# Modulation transfer function of a register with repeated inefficient transfer

## 1. Premises and conventions

A charge-coupled register has $n$ identical stages in series. Signal charge enters at stage 1 and leaves from stage $n$, so every packet makes $n$ transfers out of a stage.

**Transfer.** One transfer is the complete advance from one stage to the next, whatever the number of gates in a stage. All stages transfer simultaneously, once per clock period.

**P1. Fixed fraction.** Each transfer leaves behind the fraction $\varepsilon$ of the charge in the stage, with $0<\varepsilon<1$. This fraction is the same for all stages, all periods and all packet sizes.

**P2. One-period delay.** Charge left behind joins the next packet arriving in the same stage. At the next transfer it is treated like the rest of that packet.

**P3. Conservation.** No charge is lost or generated in the register.

**P4. Steady operation.** The clock runs for all integer periods $m$, and all charges stay bounded.

**Frequency.** For a signal of frequency $f$ and a clock of frequency $f_c$, the phase advance per sample is
$$\omega=\frac{2\pi f}{f_c},\qquad 0\le\omega\le\pi .$$
The upper end, $\omega=\pi$, is the Nyquist frequency $f=f_c/2$. Harmonic signals are written as $e^{i\omega m}$, so a delay of one period is a factor $e^{-i\omega}$.

**Modulation.** For packets $A+B\cos(\omega m+\phi)$ with $0\le B\le A$ and $A>0$, the modulation is $B/A$. The modulation transfer function (MTF), $M(\omega)$, is the output modulation divided by the input modulation, for $B>0$.

## 2. Charge balance of one stage

Let $q_j[m]$ be the charge in stage $j$ just before transfer $m$. The charge sent on is
$$s_j[m]=(1-\varepsilon)\,q_j[m],$$
and $\varepsilon q_j[m]$ stays. Let $s_0[m]$ denote the charge injected into stage 1 during transfer $m$. The output of the register is $s_n[m]$.

After the transfer, stage $j$ holds what it kept plus what it received:
$$q_j[m+1]=\varepsilon\,q_j[m]+s_{j-1}[m].$$
Multiplication by $1-\varepsilon$ turns this into a relation between the transferred charges:
$$s_j[m+1]=\varepsilon\,s_j[m]+(1-\varepsilon)\,s_{j-1}[m]. \tag{1}$$

The relation is linear with constant coefficients, by P1. The response to a sum of signals is therefore the sum of the responses.

## 3. Solution for one stage

Shift (1) back by one period and insert it into itself $K-1$ times:
$$s_j[m]=\varepsilon^{K}s_j[m-K]+(1-\varepsilon)\sum_{k=0}^{K-1}\varepsilon^{k}s_{j-1}[m-1-k].$$
The charges are bounded and $\varepsilon<1$, so the first term vanishes as $K\to\infty$:
$$s_j[m]=(1-\varepsilon)\sum_{k=0}^{\infty}\varepsilon^{k}\,s_{j-1}[m-1-k]. \tag{2}$$

Each term has a direct meaning. Charge delayed by $k$ extra periods has been left behind $k$ times, with weight $\varepsilon^k$, and then transferred, with weight $1-\varepsilon$. The weights add up to
$$(1-\varepsilon)\sum_{k=0}^{\infty}\varepsilon^k=1,$$
as P3 requires.

Now let the stage receive $s_{j-1}[m]=S_{j-1}e^{i\omega m}$. Equation (2) gives $s_j[m]=S_je^{i\omega m}$ with
$$\frac{S_j}{S_{j-1}}=(1-\varepsilon)e^{-i\omega}\sum_{k=0}^{\infty}\left(\varepsilon e^{-i\omega}\right)^k .$$
The geometric series converges because $|\varepsilon e^{-i\omega}|=\varepsilon<1$. The response of one stage is
$$G(\omega)=\frac{(1-\varepsilon)e^{-i\omega}}{1-\varepsilon e^{-i\omega}}. \tag{3}$$

The factor $e^{-i\omega}$ is the intended delay of one period. The denominator comes from the charge left behind.

## 4. Response of $n$ stages

The output of each stage is the input of the next. Since (3) holds for every stage,
$$H(\omega)=\frac{S_n}{S_0}=G(\omega)^n=e^{-in\omega}\left[\frac{1-\varepsilon}{1-\varepsilon e^{-i\omega}}\right]^n. \tag{4}$$

For the modulus, split the denominator into real and imaginary parts:
$$1-\varepsilon e^{-i\omega}=(1-\varepsilon\cos\omega)+i\,\varepsilon\sin\omega .$$
Its squared modulus is
$$(1-\varepsilon\cos\omega)^2+\varepsilon^2\sin^2\omega=1-2\varepsilon\cos\omega+\varepsilon^2 .$$
Since $|e^{-in\omega}|=1$,
$$|H(\omega)|=\left[\frac{1-\varepsilon}{\sqrt{1-2\varepsilon\cos\omega+\varepsilon^2}}\right]^n. \tag{5}$$

The real part $1-\varepsilon\cos\omega$ is positive, so the argument of the denominator is
$$\theta(\omega)=\arctan\frac{\varepsilon\sin\omega}{1-\varepsilon\cos\omega},$$
and
$$H(\omega)=|H(\omega)|\,e^{-in[\omega+\theta(\omega)]}.$$
The intended transport contributes the phase $-n\omega$; the deferred charge adds $-n\theta$.

## 5. From the response to the MTF

Inject the non-negative packets
$$s_0[m]=A+B\cos(\omega m),\qquad 0<B\le A .$$
The constant part has $\omega=0$, for which (4) gives $H(0)=1$. The cosine is the real part of $e^{i\omega m}$. The coefficients in (2) are real, so the output cosine is the real part of $H(\omega)e^{i\omega m}$. Hence
$$s_n[m]=A+B\,|H(\omega)|\cos\!\left(\omega m-n\omega-n\theta\right).$$

The mean is unchanged and the amplitude is multiplied by $|H|$. The ratio of modulations is therefore
$$M(\omega)=\frac{B|H(\omega)|/A}{B/A}=|H(\omega)| .$$
Equation (5) is the MTF of the transfer process.

## 6. Frequency dependence

With $1-\cos\omega=2\sin^2(\omega/2)$, the expression under the root becomes
$$1-2\varepsilon\cos\omega+\varepsilon^2=(1-\varepsilon)^2+4\varepsilon\sin^2\frac{\omega}{2}.$$
Thus
$$M(\omega)=\left[1+\frac{4\varepsilon}{(1-\varepsilon)^2}\sin^2\frac{\omega}{2}\right]^{-n/2}. \tag{6}$$

Since $\sin^2(\omega/2)$ increases from 0 to 1 on $0\le\omega\le\pi$, $M$ decreases from 1 to its minimum at the Nyquist frequency:
$$M(\pi)=\left(\frac{1-\varepsilon}{1+\varepsilon}\right)^n. \tag{7}$$

A requirement $M\ge M_0$ at all frequencies, with $0<M_0<1$, is thus equivalent to $M(\pi)\ge M_0$. Put $r_0=M_0^{1/n}$. Then (7) requires $(1-\varepsilon)/(1+\varepsilon)\ge r_0$, which rearranges to
$$\varepsilon\le\varepsilon_{\max}=\frac{1-r_0}{1+r_0}.$$
Writing $r_0=e^{-2u}$ with $u=\ln(1/M_0)/(2n)$ gives
$$\varepsilon_{\max}=\tanh\!\left[\frac{\ln(1/M_0)}{2n}\right]. \tag{8}$$

## 7. Small inefficiency

For $0<\varepsilon<1$ the logarithmic series gives
$$\ln(1-\varepsilon)=-\sum_{k=1}^{\infty}\frac{\varepsilon^k}{k},$$
$$\ln|1-\varepsilon e^{-i\omega}|=\operatorname{Re}\ln(1-\varepsilon e^{-i\omega})=-\sum_{k=1}^{\infty}\frac{\varepsilon^k\cos k\omega}{k}.$$
Subtract the second from the first and multiply by $n$:
$$\ln M(\omega)=-n\sum_{k=1}^{\infty}\frac{\varepsilon^k}{k}\left(1-\cos k\omega\right). \tag{9}$$

The term $k=1$ gives the approximation
$$M_a(\omega)=\exp\left[-n\varepsilon(1-\cos\omega)\right]. \tag{10}$$

To bound its error, collect the remaining terms:
$$\rho(\omega)=\sum_{k=2}^{\infty}\frac{\varepsilon^k}{k}(1-\cos k\omega),\qquad \frac{M_a}{M}=e^{n\rho}.$$
Every term is non-negative. For $k\ge2$, also $(1-\cos k\omega)/k\le 2/k\le1$. Therefore
$$0\le\rho\le\sum_{k=2}^{\infty}\varepsilon^k=\frac{\varepsilon^2}{1-\varepsilon},$$
and
$$1\le\frac{M_a(\omega)}{M(\omega)}\le\exp\!\left(\frac{n\varepsilon^2}{1-\varepsilon}\right). \tag{11}$$

The approximation never lies below the closed form. A sufficient condition for a small relative error is $n\varepsilon^2/(1-\varepsilon)\ll1$. The product $n\varepsilon$, which sets the modulation loss in (10), need not itself be small.

## 8. The same result in the time domain

Inject a single packet of unit charge into an otherwise empty register. By (4), the output is a sequence delayed by $n$ periods, followed by deferred charge. Let $h_k$ be the fraction that emerges $k$ periods late. With $v=e^{-i\omega}$,
$$\sum_{k=0}^{\infty}h_kv^k=\left(\frac{1-\varepsilon}{1-\varepsilon v}\right)^n .$$
The binomial series of $(1-\varepsilon v)^{-n}$ then gives
$$h_k=\binom{n+k-1}{k}(1-\varepsilon)^n\varepsilon^k. \tag{12}$$

The binomial coefficient counts the ways to distribute $k$ delays over $n$ stages. Setting $v=1$ gives $\sum_k h_k=1$. Differentiating with respect to $v$ at $v=1$ gives the mean excess delay in clock periods:
$$\bar k=\sum_{k=0}^{\infty}k\,h_k=\frac{n\varepsilon}{1-\varepsilon}. \tag{13}$$

At the Nyquist frequency $v=-1$, so
$$M(\pi)=\sum_{k=0}^{\infty}(-1)^kh_k. \tag{14}$$
Charge that is late by an odd number of periods lands in packets of the opposite phase and reduces the modulation.

## 9. Numerical illustration: a radiation-damaged register

The register has $n=$ 2000 stages, and its inefficiency per transfer is $\varepsilon=$ 5 × 10⁻⁵. The radiation damage enters the model through this value of $\varepsilon$, under premises P1 to P4. The controlling product is $n\varepsilon=$ 0.100.

Equations (5) and (10) give:

| $\omega$ | $f/f_c$ | $M$, closed form | $M_a$, approximation |
|---|---|---|---|
| $\pi/4$ | 1/8 | 0.971133 | 0.971135 |
| $\pi/2$ | 1/4 | 0.904833 | 0.904837 |
| $3\pi/4$ | 3/8 | 0.843063 | 0.843065 |
| $\pi$ | 1/2 | 0.818731 | 0.818731 |

By (11), the relative excess of the approximation is at most 5.00 × 10⁻⁶ at any frequency.

**Packets at the Nyquist frequency.** Let the injected packets have a mean of 20000 electrons and an amplitude of 10000 electrons. They alternate between 30000 and 10000 electrons. At the output they alternate between 28187 and 11813 electrons. The modulation falls from 0.500 to 0.409, while the mean is preserved.

**Isolated packet.** Equation (12) gives these fractions of the injected charge:

| Periods late, $k$ | Fraction $h_k$ |
|---|---|
| 0 | 0.9048 |
| 1 | 0.09048 |
| 2 | 0.004526 |
| 3 | 1.510 × 10⁻⁴ |

Their alternating sum, $h_0-h_1+h_2-h_3=$ 0.8187, reproduces $M(\pi)=$ 0.8187 through (14). The mean excess delay from (13) is 0.100 clock periods.

**Inefficiency budget.** If the same number of stages must keep $M\ge$ 0.9 up to the Nyquist frequency, (8) allows at most $\varepsilon_{\max}=$ 2.63 × 10⁻⁵. The damaged register exceeds this limit; its Nyquist MTF is 0.819.

The damaged register falls below the required modulation transfer at $f/f_c=$ 0.259, whereas a register at the limit $\varepsilon_{\max}$ reaches the requirement only at the Nyquist frequency. The curves show the closed form (5) against $f/f_c$ for $n=$ 2000 stages, with $\varepsilon=$ 5 × 10⁻⁵ for the damaged register and $\varepsilon_{\max}=$ 2.63 × 10⁻⁵ for the limit; the horizontal line marks $M_0=$ 0.9.

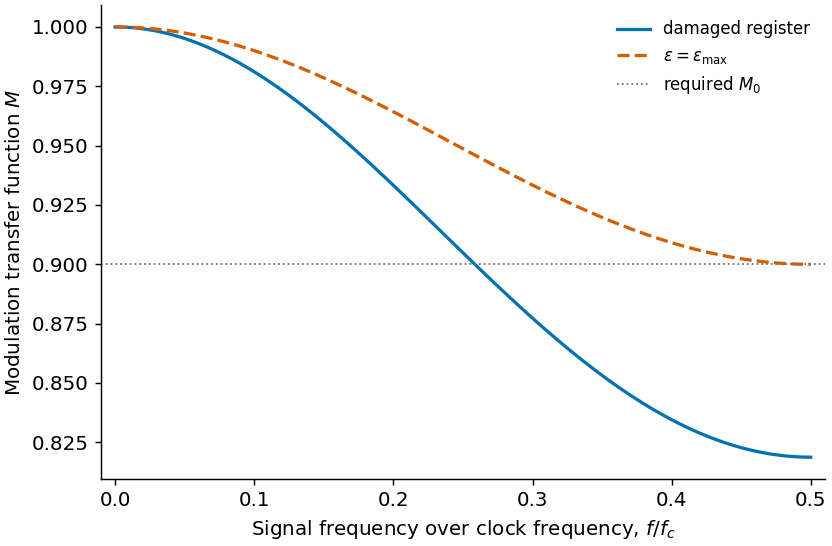

